# The finite uniform chain and Chebyshev polynomials of the second kind

## Model and conventions

A chain has $N$ sites, numbered $j=1,\dots,N$, with one orbital $|j\rangle$ on each. All results below rest on three premises.

1. The orbitals are orthonormal.
2. Every site has the same real energy $\alpha$, and every pair of neighbours has the same real coupling $\beta$, with $\beta<0$.
3. All other matrix elements vanish. In particular, site $N$ is not coupled to site 1.

The Hamiltonian is then the $N\times N$ matrix

$$H_N=\begin{pmatrix}\alpha&\beta&&\\ \beta&\alpha&\ddots&\\ &\ddots&\ddots&\beta\\ &&\beta&\alpha\end{pmatrix}=\alpha\,\mathbb 1+\beta A ,$$

where $A$ has ones next to the diagonal and zeros elsewhere. An energy $E$ is expressed through the reduced variables

$$x=\frac{E-\alpha}{2\beta},\qquad y=2x .$$

Because $\beta$ is negative, a larger $x$ means a lower energy.

The Chebyshev polynomials of the second kind are defined by

$$U_{-1}=0,\qquad U_0=1,\qquad U_{n+1}(x)=2x\,U_n(x)-U_{n-1}(x). \tag{1}$$

Each step multiplies the leading term by $2x$, so $U_n$ has degree $n$ and leading term $(2x)^n$.

## Problem 1. The secular determinant

*Find a recurrence for $D_N(E)=\det(E\,\mathbb 1-H_N)$ and express $D_N$ through $U_N$. List the polynomials up to $U_6$.*

**Solution.** Set $D_0=1$ and expand the determinant along its last row for $N\ge2$. That row has two entries that can differ from zero. The diagonal entry $E-\alpha$ has the minor $D_{N-1}$. The entry $-\beta$ beside it carries the cofactor sign $-1$. The last column of its minor contains a single nonzero entry, $-\beta$ in the bottom corner, so this minor equals $-\beta D_{N-2}$. Adding the two contributions gives

$$D_N=(E-\alpha)D_{N-1}-\beta^2D_{N-2}.$$

Now insert $E-\alpha=2\beta x$. The starting values are $D_0=U_0$ and $D_1=2\beta x=\beta U_1$. If $D_n=\beta^nU_n$ holds for $n=N-1$ and $n=N-2$, then

$$D_N=\beta^N\left(2x\,U_{N-1}-U_{N-2}\right),$$

and the bracket is $U_N$ by (1). By induction,

$$\boxed{\det(E\,\mathbb 1-H_N)=\beta^N\,U_N(x)} \tag{2}$$

for every $N$. In terms of $y=2x$, repeated use of (1) gives:

| $n$ | $U_n$ |
|---|---|
| 1 | $y$ |
| 2 | $y^2-1$ |
| 3 | $y^3-2y$ |
| 4 | $y^4-3y^2+1$ |
| 5 | $y^5-4y^3+3y$ |
| 6 | $y^6-5y^4+6y^2-1$ |

## Problem 2. The levels

*Show that for $0<\theta<\pi$*

$$U_n(\cos\theta)=\frac{\sin[(n+1)\theta]}{\sin\theta}, \tag{3}$$

*and use this to find all eigenvalues of $H_N$.*

**Solution.** The right side of (3) is 0 for $n=-1$ and 1 for $n=0$, which are the starting values in (1). The addition theorem for the sine gives

$$\sin[(n+2)\theta]+\sin(n\theta)=2\cos\theta\,\sin[(n+1)\theta].$$

After division by $\sin\theta$, this is the recurrence (1) with $x=\cos\theta$. Two sequences with the same two starting values and the same three-term recurrence coincide, which proves (3).

The denominator of (3) is positive on $0<\theta<\pi$. The numerator of $U_N$ vanishes there at

$$\theta_k=\frac{k\pi}{N+1},\qquad k=1,\dots,N .$$

The cosine decreases strictly on this interval, so the $N$ numbers $x_k=\cos\theta_k$ are distinct. A polynomial of degree $N$ has no further zeros, and no search outside $-1<x<1$ is needed. By (2), the spectrum is

$$\boxed{E_k=\alpha+2\beta\cos\frac{k\pi}{N+1}},\qquad k=1,\dots,N. \tag{4}$$

The levels are nondegenerate and lie strictly between $\alpha-2|\beta|$ and $\alpha+2|\beta|$. With $\beta<0$ they rise with $k$, so $k=1$ is the lowest. We write $y_k=2\cos\theta_k$, so that $E_k=\alpha+\beta y_k$.

The plot below shows the levels (4) for $N=4$ and $N=6$, measured from $\alpha$ in units of $|\beta|$, against $\theta/\pi$. Both sets lie on the same curve $-2\cos\theta$, and the length of the chain only fixes the equally spaced angles $\theta_k$ at which this curve is sampled. The curve flattens towards its ends, so the levels lie closer together near the bounds $\alpha\pm2|\beta|$ than near $\alpha$.

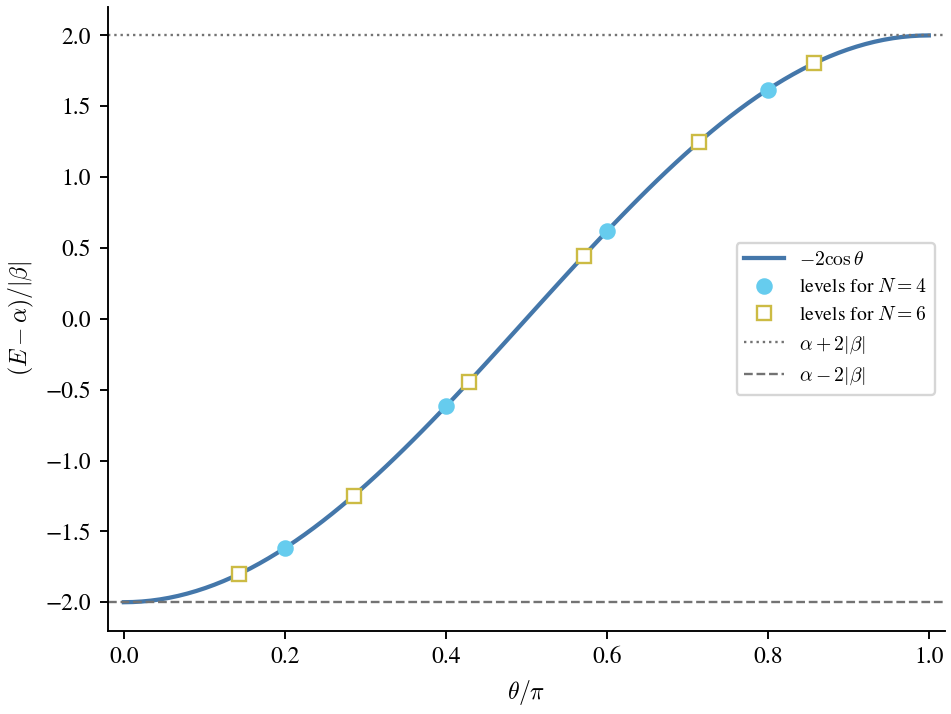

## Problem 3. The eigenvectors

*Find the normalised coefficients $c_{jk}$ in $|\psi_k\rangle=\sum_j c_{jk}|j\rangle$, with the sign fixed by $c_{1k}>0$. Determine how they change under $j\to N+1-j$ and under $k\to N+1-k$.*

**Solution.** Row $j$ of the eigenvalue equation reads

$$\beta c_{j-1}+\alpha c_j+\beta c_{j+1}=Ec_j .$$

The first and last rows have this form too if we define $c_0=c_{N+1}=0$. Division by $\beta$ gives $c_{j+1}=2x\,c_j-c_{j-1}$, which is (1) again. Starting from $c_0=0$, we obtain

$$c_j=c_1\,U_{j-1}(x). \tag{5}$$

The condition at the far end, $c_{N+1}=0$, becomes $U_N(x)=0$, in agreement with (2). At $x=x_k$, equations (3) and (5) make $c_{jk}$ proportional to $\sin(j\theta_k)$.

For the norm, put $z=e^{2i\theta_k}$. Then $z\ne1$ and $z^{N+1}=1$, so the geometric sum $\sum_{j=0}^{N}z^j$ vanishes. Removing the term $j=0$ and taking the real part gives $\sum_{j=1}^N\cos(2j\theta_k)=-1$. Hence

$$\sum_{j=1}^N\sin^2(j\theta_k)=\frac N2-\frac12\sum_{j=1}^N\cos(2j\theta_k)=\frac{N+1}{2},$$

and the normalised coefficients are

$$\boxed{c_{jk}=\sqrt{\frac{2}{N+1}}\;\sin\frac{jk\pi}{N+1}}. \tag{6}$$

The identity $\sin(k\pi-u)=(-1)^{k+1}\sin u$ gives the **mirror rule**

$$c_{N+1-j,\,k}=(-1)^{k+1}c_{jk}. \tag{7}$$

Levels with odd $k$ are thus symmetric under reversal of the chain, and levels with even $k$ are antisymmetric. From $\theta_{N+1-k}=\pi-\theta_k$ follows the **pairing rule**

$$E_{N+1-k}-\alpha=-(E_k-\alpha),\qquad c_{j,\,N+1-k}=(-1)^{j+1}c_{jk}. \tag{8}$$

The spectrum is symmetric about $\alpha$, and the partner of an orbital is obtained by reversing the sign on every even site.

## Problem 4. Two orthogonality relations

*Let $w_k=c_{1k}^2$ be the weight of level $k$ on the first site. For a polynomial $f$, define a discrete and a continuous average,*

$$\langle f\rangle_N=\sum_{k=1}^N w_k\,f(x_k),\qquad \langle f\rangle=\frac2\pi\int_{-1}^1 f(x)\sqrt{1-x^2}\,dx .$$

*Show that $U_0,\dots,U_{N-1}$ are orthonormal under the first, and that all the $U_n$ are orthonormal under the second.*

**Solution.** By (6), the weights are

$$w_k=\frac{2}{N+1}\sin^2\theta_k>0 .$$

Since $H_N$ is real and symmetric with distinct eigenvalues, its normalised eigenvectors are the columns of an orthogonal matrix $(c_{jk})$. The rows of an orthogonal matrix are orthonormal as well. Equation (5) gives $c_{n+1,k}=c_{1k}U_n(x_k)$, and therefore

$$\langle U_mU_n\rangle_N=\sum_{k=1}^N c_{m+1,k}\,c_{n+1,k}=\delta_{mn},\qquad 0\le m,n\le N-1. \tag{9}$$

In the continuous average, substitute $x=\cos\theta$. The square root and the differential each supply a factor $\sin\theta$, and these cancel the two denominators from (3):

$$\langle U_mU_n\rangle=\frac2\pi\int_0^\pi\sin[(m+1)\theta]\,\sin[(n+1)\theta]\,d\theta=\delta_{mn}. \tag{10}$$

The case $m=n=0$ shows that both the discrete weights and the semicircular weight function have total weight 1.

## Problem 5. The moments of the end site

*Define the moments $\mu_p=(A^p)_{11}$ of the finite chain and $m_p=\langle(2x)^p\rangle$ of the semicircle.*

*(a) Show that $\mu_p=m_p$ for $p\le2N-1$, and find the difference at $p=2N$.*

*(b) Evaluate $m_p$.*

*(c) Show that the moments up to order $2N-1$ determine the $N$ points $x_k$ and their weights.*

**Solution.** (a) The matrix $A$ has the eigenvalues $2x_k$ and the eigenvectors (6). Its spectral decomposition gives

$$\mu_p=\sum_{k=1}^N w_k\,(2x_k)^p=\langle(2x)^p\rangle_N .$$

Take any polynomial $f$ of degree at most $2N-1$ and divide it by $U_N$:

$$f=q\,U_N+r,\qquad \deg q\le N-1,\quad \deg r\le N-1 .$$

The discrete average of $qU_N$ vanishes because $U_N(x_k)=0$. Its continuous average vanishes by (10), because $q$ is a combination of $U_0,\dots,U_{N-1}$. Write the remainder as $r=\sum_{n=0}^{N-1}r_nU_n$. By (9) and (10) with $m=0$, both averages of $r$ equal $r_0$. Hence

$$\langle f\rangle_N=\langle f\rangle\qquad\text{for }\deg f\le2N-1. \tag{11}$$

This is the $N$-point Gauss quadrature rule for the semicircular weight: its nodes are the reduced levels of the chain, and its weights are the squared end coefficients. Choosing $f=(2x)^p$ gives $\mu_p=m_p$ for $p\le2N-1$.

For $p=2N$, apply (11) to $f=(2x)^{2N}-U_N^2$, in which the leading terms cancel. Since $\langle U_N^2\rangle_N=0$ and $\langle U_N^2\rangle=1$,

$$\mu_{2N}=m_{2N}-1. \tag{12}$$

(b) The odd moments vanish because the weight function is even. For the even moments, the binomial expansion of $(e^{i\theta}+e^{-i\theta})^{2n}$ gives $\int_0^\pi(2\cos\theta)^{2n}d\theta=\pi\binom{2n}{n}$. With $\sin^2\theta=1-\tfrac14(2\cos\theta)^2$ we find

$$m_{2n}=2\binom{2n}{n}-\frac12\binom{2n+2}{n+1}=\frac1{n+1}\binom{2n}{n}. \tag{13}$$

These are the Catalan numbers.

(c) Suppose that some set of $N$ distinct points with positive weights has the moments $m_0,\dots,m_{2N-1}$. Let $Q$ be a polynomial of degree $N$ that vanishes at these points. For $n\le N-1$, the average of $QU_n$ over the points is zero. This product has degree at most $2N-1$, so its average is fixed by the given moments, and $\langle QU_n\rangle=0$ too. Expanding $Q$ in $U_0,\dots,U_N$ and using (10) shows that $Q$ is a multiple of $U_N$. The points are therefore the $x_k$.

The moments of order 0 to $N-1$ then give $N$ linear equations for the weights. Their matrix is a Vandermonde matrix with distinct nodes, which is invertible, so the weights are the $w_k$.

## Problem 6. The half-filled chain

*Let $N$ be even. Place $N$ noninteracting electrons in the lowest levels, two of opposite spin in each, and define the total energy $E_\pi$ as the sum of their orbital energies. Find the gap $\Delta$ between the highest occupied and the lowest empty level, the energy $E_\pi$, and the site populations $P_{jj}$ and bond orders $p_j=P_{j,j+1}$, where*

$$P_{jl}=2\sum_{k=1}^{N/2}c_{jk}\,c_{lk}.$$

**Solution.** Introduce the angle

$$\varphi=\frac{\pi}{2(N+1)},\qquad\text{so that}\qquad\theta_k=2k\varphi .$$

The highest occupied level has $\theta_{N/2}=\pi/2-\varphi$, and the lowest empty level has $\theta_{N/2+1}=\pi/2+\varphi$. By (4), their energies are $\alpha+2\beta\sin\varphi$ and $\alpha-2\beta\sin\varphi$, so

$$\Delta=4|\beta|\sin\frac{\pi}{2(N+1)}. \tag{14}$$

The gap decreases as $N$ grows, and $(N+1)\Delta\to2\pi|\beta|$ as $N\to\infty$.

The remaining quantities follow from the sum $S(m)=\sum_{k=1}^{N/2}\cos(m\theta_k)$, for which $S(0)=N/2$. For $1\le m\le2N+1$, the factor $\sin(m\varphi)$ is positive, and the identity

$$2\sin(m\varphi)\cos(2km\varphi)=\sin[(2k+1)m\varphi]-\sin[(2k-1)m\varphi]$$

makes the sum telescope. With $(N+1)\varphi=\pi/2$, the result is

$$S(m)=\frac{\sin(m\pi/2)}{2\sin(m\varphi)}-\frac12 .$$

The total energy is $2\sum_{k=1}^{N/2}E_k=N\alpha+4\beta S(1)$, that is,

$$E_\pi=N\alpha+2\beta\left(\frac1{\sin\varphi}-1\right). \tag{15}$$

For $N=2$ this is $2\alpha+2\beta$. We define the delocalisation energy as the difference between $E_\pi$ and the energy of $N/2$ separate two-site chains with the same $\alpha$ and $\beta$:

$$E_{\rm del}=E_\pi-N(\alpha+\beta). \tag{16}$$

Writing the product of two sines from (6) as a difference of cosines gives

$$P_{jl}=\frac{2}{N+1}\left[S(|j-l|)-S(j+l)\right].$$

Since $S(2j)=-1/2$, every site has the population $P_{jj}=1$. For neighbours, $\sin[(2j+1)\pi/2]=(-1)^j$ leads to

$$p_j=\frac1{N+1}\left[\frac1{\sin\varphi}-\frac{(-1)^j}{\sin[(2j+1)\varphi]}\right],\qquad j=1,\dots,N-1. \tag{17}$$

Both sines are positive. Every bond with odd $j$ therefore has a larger order than every bond with even $j$, although all couplings are equal.

## Problem 7. Hückel levels of butadiene

*In the Hückel model of butadiene, each of the four carbon atoms of the chain supplies one $\pi$ orbital and one electron, and the three premises above are adopted. Find the levels, orbitals, gap, delocalisation energy and bond orders, and check (12). For energies in eV, use the assumed value $|\beta|$ = 2.5 eV. These energies are properties of the model with this parameter.*

**Solution.** For $N=4$, the secular equation (2) is

$$y^4-3y^2+1=0 .$$

It gives $y^2=(3\pm\sqrt5)/2$, with the four roots $\pm(\sqrt5+1)/2$ and $\pm(\sqrt5-1)/2$. By (4), these are the numbers $y_k=2\cos(k\pi/5)$. Equation (6) gives $c_{jk}=\sqrt{2/5}\,\sin(jk\pi/5)$.

| $k$ | $y_k$ | $E_k-\alpha$ (eV) | $c_{1k}$ | $c_{2k}$ | $c_{3k}$ | $c_{4k}$ |
|---|---|---|---|---|---|---|
| 1 | 1.618 | -4.05 | 0.372 | 0.602 | 0.602 | 0.372 |
| 2 | 0.618 | -1.55 | 0.602 | 0.372 | −0.372 | −0.602 |
| 3 | -0.618 | 1.55 | 0.602 | −0.372 | −0.372 | 0.602 |
| 4 | -1.618 | 4.05 | 0.372 | −0.602 | 0.602 | −0.372 |

The four electrons fill $k=1$ and $k=2$. Here $\varphi=\pi/10$ and $\sin\varphi=y_2/2=(\sqrt5-1)/4$, so equations (14) to (17) give:

- The gap is $\Delta=(\sqrt5-1)|\beta|$ = 1.236 $|\beta|$, or 3.09 eV.
- The total energy is $E_\pi=4\alpha+2\sqrt5\,\beta$.
- The delocalisation energy is $E_{\rm del}=(2\sqrt5-4)\beta$ = 0.472 $\beta$, or -1.18 eV.
- The outer bonds have $p_1=p_3=2/\sqrt5$ = 0.894, and the central bond has $p_2=1/\sqrt5$ = 0.447.

The end-site weights are $w_1=w_4$ = 0.138 and $w_2=w_3$ = 0.362. The sums $\sum_kw_ky_k^p$ for $p=2,4,6$ are 1, 2 and 5, equal to the Catalan numbers (13). At $p=2N=8$ the sum is 13, while $m_8$ = 14, as (12) requires.

## Problem 8. Hückel levels of hexatriene

*Treat hexatriene in the same model, with six carbon atoms, six electrons and the same assumed $\beta$. Use the mirror rule to factor the secular polynomial. Find the levels, orbitals, gap, delocalisation energy and bond orders, and compare them with those of butadiene.*

**Solution.** For $N=6$, the mirror rule (7) gives $c_{4k}=(-1)^{k+1}c_{3k}$. By (5), this means $U_3=U_2$ for the symmetric levels and $U_3=-U_2$ for the antisymmetric levels. Multiplying out confirms the corresponding factorisation:

$$U_6=(U_3-U_2)(U_3+U_2)=(y^3-y^2-2y+1)(y^3+y^2-2y-1).$$

Equation (4) solves both cubics at once. The roots are $y_k=2\cos(k\pi/7)$, with $k=1,3,5$ belonging to the first factor and $k=2,4,6$ to the second. Equation (6) gives $c_{jk}=\sqrt{2/7}\,\sin(jk\pi/7)$. The coefficients on sites 4, 5 and 6 are those on sites 3, 2 and 1, multiplied by the mirror sign $(-1)^{k+1}$.

| $k$ | $y_k$ | $E_k-\alpha$ (eV) | $c_{1k}$ | $c_{2k}$ | $c_{3k}$ | mirror sign |
|---|---|---|---|---|---|---|
| 1 | 1.802 | -4.50 | 0.232 | 0.418 | 0.521 | $+$ |
| 2 | 1.247 | -3.12 | 0.418 | 0.521 | 0.232 | $-$ |
| 3 | 0.445 | -1.11 | 0.521 | 0.232 | −0.418 | $+$ |
| 4 | -0.445 | 1.11 | 0.521 | −0.232 | −0.418 | $-$ |
| 5 | -1.247 | 3.12 | 0.418 | −0.521 | 0.232 | $+$ |
| 6 | -1.802 | 4.50 | 0.232 | −0.418 | 0.521 | $-$ |

The six electrons fill $k=1,2,3$, and the empty levels $k=6,5,4$ are their partners under the pairing rule (8). With $\varphi=\pi/14$, equations (14) to (17) give:

- The gap is $\Delta$ = 0.890 $|\beta|$, or 2.23 eV.
- The total energy is $E_\pi=6\alpha$ + 6.988 $\beta$.
- The delocalisation energy is $E_{\rm del}$ = 0.988 $\beta$, or -2.47 eV.
- The bond orders are $p_1=p_5$ = 0.871, $p_2=p_4$ = 0.483 and $p_3$ = 0.785.

In this model, delocalisation lowers the energy per electron by 0.165 $|\beta|$ in hexatriene, which is more than the 0.118 $|\beta|$ in butadiene. The difference $p_1-p_2$ between the first two bond orders falls from 0.447 in butadiene to 0.388 in hexatriene. With a common $\beta$ for the two chains, both parameters drop out of the ratio of the gaps, and the Hückel gap of hexatriene is $\sin(\pi/14)/\sin(\pi/10)$ = 0.720 times that of butadiene.